Rank modulation: the one-swap assumption in the sphere-packing bound

PROBLEM

A group of n floating-gate cells stores data in the order of the cell charges. If an error swaps two adjacent ranks, a code that corrects one error has at most (n − 1)! codewords. The assumption to be examined is that a read contains at most one such swap.

(a) Derive the bound and identify the step that uses the assumption.
(b) Find the largest single-error-correcting code for four cells.
(c) Drop the assumption. For independent Gaussian threshold errors, find the probability that it is violated and the error that dominates the violation at low noise.
(d) Derive the first correction to the bound, and decide whether four cells attain the corrected bound.
(e) Evaluate the correction for a four-cell group.
(f) Compare it with the cost of correcting all errors of two swaps.

CONVENTIONS

The threshold voltage is taken to be the same increasing function of the stored electron count in every cell, so the order of the thresholds is the order of the charges. No two thresholds are equal. A word lists the cells from the lowest threshold to the highest. With four cells named A, B, C and D, the word CADB gives rank 1 to C and rank 4 to B. There are n! words, and a code is a set of M of them.

The read word arises from the written word c by a unique rearrangement e of the positions, called the error pattern, and is denoted ce. The adjacent swap sₖ exchanges the entries in positions k and k + 1, for k = 1, …, n − 1. Products of swaps are applied from left to right.

The Kendall distance K between two words is the least number of adjacent swaps that turns one into the other. It equals the number of inversions, that is, of pairs of cells which the two words place in opposite order. Each adjacent swap changes the order of one pair, so no fewer swaps suffice. As long as the words differ, some adjacent pair is inverted, and swapping it removes one inversion, so that many swaps do suffice.

A decoder is a fixed function of the read word. A code corrects a set E of patterns if some decoder returns c from ce for every codeword c and every e in E.

SOLUTION

(a) The bound and the place of the assumption

Step 1. For each codeword c, form the set cE of words that the patterns in E produce from it. Different patterns give different words, so cE has |E| members, whichever word c is.

Step 2. If two codewords shared a word in their sets, the decoder would have to return both from the same input. The sets are therefore disjoint. Conversely, if they are disjoint, the decoder that returns c on cE and reports a failure elsewhere corrects E. Call this the E-decoder.

Step 3. The M disjoint sets lie among the n! words. Hence

M ≤ n!/|E|.   (1)

Step 4. Assume that a read contains at most one adjacent swap. Then E is the set E₁ made of the identity and s₁, …, sₙ₋₁, and cE₁ is the Kendall ball of radius one about c. It has 1 + (n − 1) = n members, so

M ≤ n!/n = (n − 1)!.   (2)

Steps 1 to 3 hold for any set of patterns. The assumption enters in Step 4, where it fixes the denominator of (1). Dropping it requires two things: the probability of the patterns outside E₁, and the new denominator once the most probable of them are included.

The E-decoder returns the written word if and only if the pattern lies in E. Its failure probability, counting both wrong outputs and reported failures, is thus the probability of a pattern outside E.

(b) Four cells under the assumption

For n = 4, bound (2) gives M ≤ 6. Six balls of four words would cover each of the 24 words once. Suppose that such a code exists, and let xⱼ be the number of its codewords in which cell A has rank j.

If A has rank 1 in a codeword, it keeps that rank under the identity, s₂ and s₃, and moves to rank 2 under s₁. If A has rank 2, it keeps that rank under the identity and s₃, moves to rank 1 under s₁, and moves to rank 3 under s₂. Ranks 4 and 3 are the mirror images of these cases. For each j there are 3! = 6 words with A at rank j, and each must be covered once:

3x₁ + x₂ = 6,
x₁ + 2x₂ + x₃ = 6,
x₂ + 2x₃ + x₄ = 6,
x₃ + 3x₄ = 6.

The first three equations give x₂ = 6 − 3x₁, x₃ = 5x₁ − 6 and x₄ = 12 − 7x₁. The last then gives x₁ = 3/2, which is not a whole number. No code of six words exists.

A code of five words does exist. Its balls are the rows below, and all 20 entries are different.

codeword   after s₁   after s₂   after s₃
ABCD       BACD       ACBD       ABDC
CADB       ACDB       CDAB       CABD
BDAC       DBAC       BADC       BDCA
DACB       ADCB       DCAB       DABC
CBDA       BCDA       CDBA       CBAD

Under the assumption the largest four-cell code therefore has five words and stores log₂5 = 2.32 bits.

(c) The probability that the assumption is violated

Noise model. Number the cells by their written ranks, and let the threshold of cell i at the time of reading be

Vᵢ = V₀ + (i − 1)Δ + ξᵢ.

Here V₀ is the lowest written level and Δ the level spacing. The errors ξᵢ are independent Gaussian variables with mean zero and standard deviation σ. Ties have probability zero. Every word is written on the same levels, so the probabilities of the patterns do not depend on the written word.

Single inversions. For i < j, let Iᵢⱼ be the event Vᵢ > Vⱼ. With m = j − i, the difference Vⱼ − Vᵢ is Gaussian with mean mΔ and variance 2σ². Define

z = Δ/(√2 σ),   Q(z) = ½ erfc(z/√2),

so that Q is the upper tail of the standard normal distribution. Then

P(Iᵢⱼ) = qₘ = Q(mz).   (3)

Write p = q₁. Call an inversion near if m = 1 and far if m ≥ 2.

Classification. Two facts sort the patterns.

First, a far inversion forces K ≥ 2. If Vᵢ > Vⱼ and i < k < j, the chain Vᵢ < Vₖ < Vⱼ is impossible, so cell k is inverted with cell i or with cell j.

Second, two near inversions that share a cell force a far inversion, because Vᵢ > Vᵢ₊₁ > Vᵢ₊₂ implies Vᵢ > Vᵢ₊₂.

A pattern without far inversions therefore consists of adjacent swaps on disjoint pairs of cells. For four cells there are five such patterns: the identity, s₁, s₂, s₃ and the double swap s₁s₃, which turns ABCD into BADC.

Four cells. Define the events

T = I₁₂ ∩ I₃₄,   H = I₁₃ ∪ I₂₄.

By the classification, K ≥ 2 occurs if and only if T, H or I₁₄ occurs. If I₁₄ occurs without H, then V₂ < V₄ < V₁ < V₃. This order has V₁ > V₂ and V₃ > V₄, so it belongs to T. The event K ≥ 2 is therefore T ∪ H.

The events I₁₂ and I₃₄ involve different cells and are independent. The same holds for I₁₃ and I₂₄. Hence

P(T) = p²,   P(H) = r = 2q₂ − q₂².   (4)

It remains to bound the overlap of T and H. If T and I₁₃ both occur, then V₁ > V₃ > V₄. If T and I₂₄ both occur, then V₁ > V₂ > V₄. In both cases I₁₄ occurs, so P(T ∩ H) ≤ q₃. The probability F₁ that the assumption is violated, which is the failure probability of the E₁-decoder, equals p² + r − P(T ∩ H). It obeys

p² + r − q₃ ≤ F₁ ≤ p² + r.   (5)

Low noise. The Gaussian tail has the asymptotic form Q(z) ~ exp(−z²/2)/(z√(2π)) as z → ∞, where ~ means that the ratio tends to 1. Applying it to (4) gives

p² ~ exp(−z²)/(2πz²),
r ~ exp(−2z²)/(z√(2π)),
r/p² ~ √(2π) z exp(−z²) → 0.   (6)

Since q₃ < q₂ ≤ r, the ratio q₃/p² also tends to zero, and (5) gives F₁ ~ p².

The pattern s₁s₃ is the event T with no far inversion. We have shown that T together with any far inversion implies I₁₄, so

p² − q₃ ≤ P(s₁s₃) ≤ p².   (7)

At low noise the violation is thus dominated by a single pattern, the simultaneous swap of the lower pair and of the upper pair.

General n. Fix n ≥ 4 and let z → ∞. Two given disjoint near inversions occur together with probability p². A third disjoint one lowers this to p³, and each far inversion has probability at most q₂. By (6), both p³ and q₂ vanish relative to p², and the number of such events is fixed. Each pattern of two disjoint swaps therefore has probability ~ p², and all other patterns outside E₁ together have a probability that vanishes relative to p².

(d) The first correction to the bound

By part (c), the first patterns to be added to E₁ are the products sⱼsₖ with k ≥ j + 2. There are (n − 1)(n − 2)/2 ways to choose two different swaps. In n − 2 of these choices the swaps are consecutive and share a position. The number of disjoint pairs is

(n − 1)(n − 2)/2 − (n − 2) = (n − 2)(n − 3)/2.

Different pairs have different inversions and are different patterns. The enlarged set E′ has

|E′| = n + (n − 2)(n − 3)/2 = (n² − 3n + 6)/2

members. Steps 1 to 3 of part (a) are unchanged, and (1) becomes

M ≤ 2·n!/(n² − 3n + 6) = (n − 1)!/[1 + (n − 2)(n − 3)/(2n)].   (8)

The term (n − 2)(n − 3)/(2n) is the first correction to (2). For n = 4 it equals 1/4: each codeword claims five words instead of four. The bound falls from 6 to 24/5, and since M is a whole number, M ≤ 4.

Four words can be reached, as the following rows show.

codeword   after s₁   after s₂   after s₃   after s₁s₃
ACBD       CABD       ABCD       ACDB       CADB
ADBC       DABC       ABDC       ADCB       DACB
BCAD       CBAD       BACD       BCDA       CBDA
BDAC       DBAC       BADC       BDCA       DBCA

The identity, s₁, s₃ and s₁s₃ preserve the set of the two lowest cells. That set is {A, C}, {A, D}, {B, C} or {B, D}, a different one in each row. The four words in the s₂ column differ from one another and have the lowest pair {A, B}, which no other entry has. The rows are thus disjoint, and the largest four-cell code that corrects E′ has four words.

The five-word code of part (b) does not correct E′. The double swap turns its codeword ABCD into BADC, which lies in the ball of BDAC, so its decoder returns a wrong codeword.

For four cells, E′ is the set of the five patterns without far inversions. The E′-decoder therefore fails on the event H ∪ I₁₄, and its failure probability F′ obeys

r ≤ F′ ≤ r + q₃.   (9)

Comparison with (5) shows that the fifth pattern removes the term p² from the failure probability.

(e) Size of the correction in a four-cell group

Take a model group with an assumed level spacing Δ = 400 mV and an assumed standard deviation σ = 100 mV. All probabilities below belong to this model. Equations (3) and (4) give

z = 2.83,
p = 0.00234,
p² = 5.47 × 10⁻⁶,
r = 1.54 × 10⁻⁸,
q₃ = 1.08 × 10⁻¹⁷.

The intervals (5) and (9) have width q₃, so

F₁ = 5.49 × 10⁻⁶,   F′ = 1.54 × 10⁻⁸.

The term r, which follows the first correction, is 0.282 percent of p². Passing from the five-word code to the four-word code lowers the failure probability by a factor of 356.

To compare F₁ with the probability F₀ of any error at all, let N be the number of near inversions. Its mean is 3p, and a read is wrong if and only if N ≥ 1. The excess of N over 1 is at most 2 and occurs only when K ≥ 2. Therefore

3p − 2F₁ ≤ F₀ ≤ 3p,

which places F₀ between 0.00701 and 0.00702. About one wrong read in 1300 violates the one-swap assumption.

The cost in storage is the step from five words to four:

log₂5 − log₂4 = 0.322 bit per group,

or 13.9 percent of the 2.32 bits stored under the assumption.

No other choice of code or decoder avoids this cost. If M ≥ 5, then 5M > 24, so two of the sets cE′ share a word. Any decoder assigns that word to at most one of the two codewords. For the other it fails with at least the probability of one pattern in E′. The identity has probability at least 1 − 3p. A single swap has probability at least p − F₁, because its inversion occurs with probability p and is accompanied by another with probability at most F₁. At the assumed values both of these lower bounds exceed p², and (7) covers the double swap.

Every code of five or more words thus has a codeword whose failure probability is at least p² − q₃ = 5.47 × 10⁻⁶. The five-word code of part (b), with its E₁-decoder, lies 0.282 percent above this floor.

The fifth word can be kept by widening the spacing instead. Setting p² + r at a new spacing equal to the value of F′ found above, with σ unchanged, gives z = 3.66 and a spacing of 518 mV. The span of the four levels, three times the spacing, then grows from 1.20 V to 1.55 V.

The table repeats the calculation at the original spacing for two larger assumed values of σ. Its column p² + r gives F₁, and its column r gives F′, each to within q₃.

σ (mV) | p² | r | p² + r | q₃
100 | 5.47 × 10⁻⁶ | 1.54 × 10⁻⁸ | 5.49 × 10⁻⁶ | 1.1 × 10⁻¹⁷
150 | 8.80 × 10⁻⁴ | 1.62 × 10⁻⁴ | 0.00104 | 7.7 × 10⁻⁹
200 | 0.00619 | 0.00467 | 0.0109 | 1.1 × 10⁻⁵

The double swap outweighs the far inversions in all three rows, but by a shrinking margin. The factor (p² + r)/r gained by giving up the fifth word is 356, 6.4 and 2.3 in turn, while the cost stays at 0.322 bit.

Up to what noise level does the double swap outweigh the far inversions? The plot shows p², r and their sum against σ at Δ = 400 mV, where p² + r and r give the failure probabilities of the five-word and four-word codes to within q₃. At low noise p² lies orders of magnitude above r, but the two cross at σ = 218 mV, where giving up the fifth word only halves the failure probability.

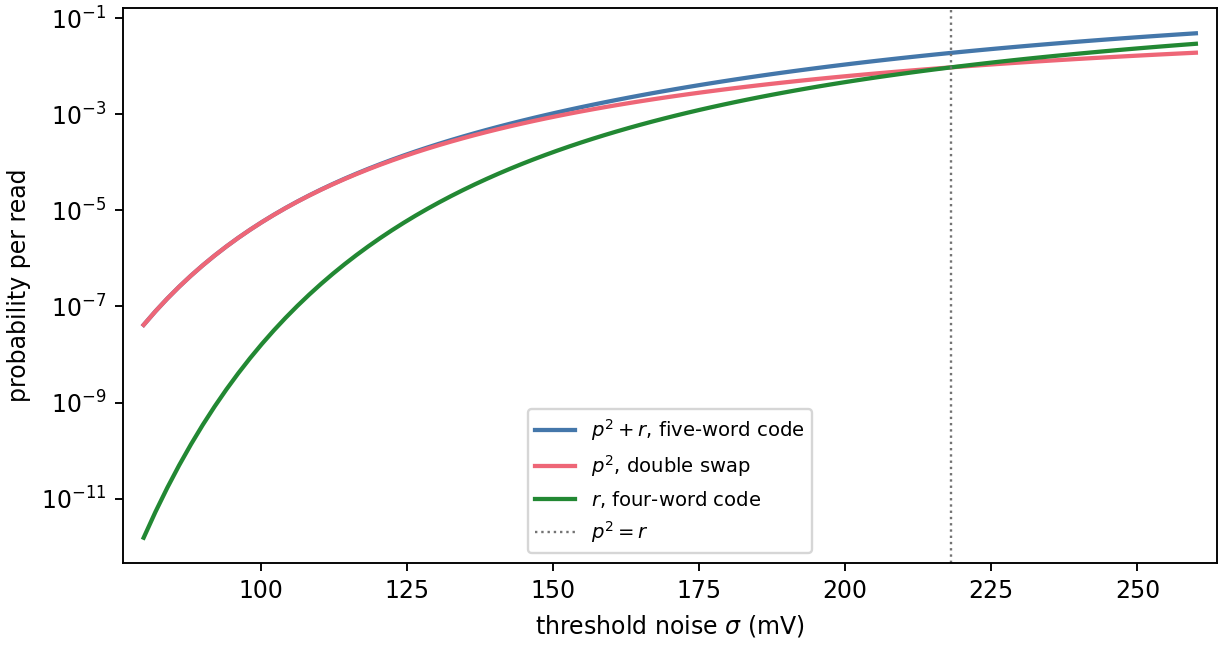

(f) Comparison with all errors of two swaps

The Kendall ball of radius two contains, besides E′, the products sₖsₖ₊₁ and sₖ₊₁sₖ for k = 1, …, n − 2. In each of them one cell moves by two ranks, up or down, so these 2(n − 2) patterns are distinct and each contains a far inversion. The full set E₂ has

|E₂| = n + (n − 2)(n − 3)/2 + 2(n − 2) = (n − 1)(n + 2)/2

members, and (1) gives

M ≤ 2·n!/[(n − 1)(n + 2)].   (10)

For four cells |E₂| = 9, so M ≤ 2. The words ABCD and DCBA attain this. Their distance is 6, whereas a word within distance 2 of both would make their distance at most 4.

The four patterns that E₂ adds to E′ all contain far inversions, so their total probability is at most F′. At σ = 100 mV, correcting them costs one further bit and removes a failure probability of at most 1.54 × 10⁻⁸. The first correction costs 0.322 bit and removes 5.47 × 10⁻⁶.

RESULT

The one-swap assumption enters through the number of words claimed by each codeword. For equally spaced levels, independent Gaussian errors of equal variance, decoding from the order alone and fixed n ≥ 4, the leading patterns that it omits as Δ/σ → ∞ are two swaps on disjoint pairs. Correcting them divides the bound (n − 1)! by 1 + (n − 2)(n − 3)/(2n). For four cells the outcome is:

patterns corrected | number of patterns | bound on M | largest code | bits stored
E₁ | 4 | 6 | 5 | 2.32
E′ | 5 | 4 | 4 | 2
E₂ | 9 | 2 | 2 | 1

In the model group with Δ = 400 mV and σ = 100 mV, the first correction costs one codeword and lowers the failure probability per read from 5.49 × 10⁻⁶ to 1.54 × 10⁻⁸.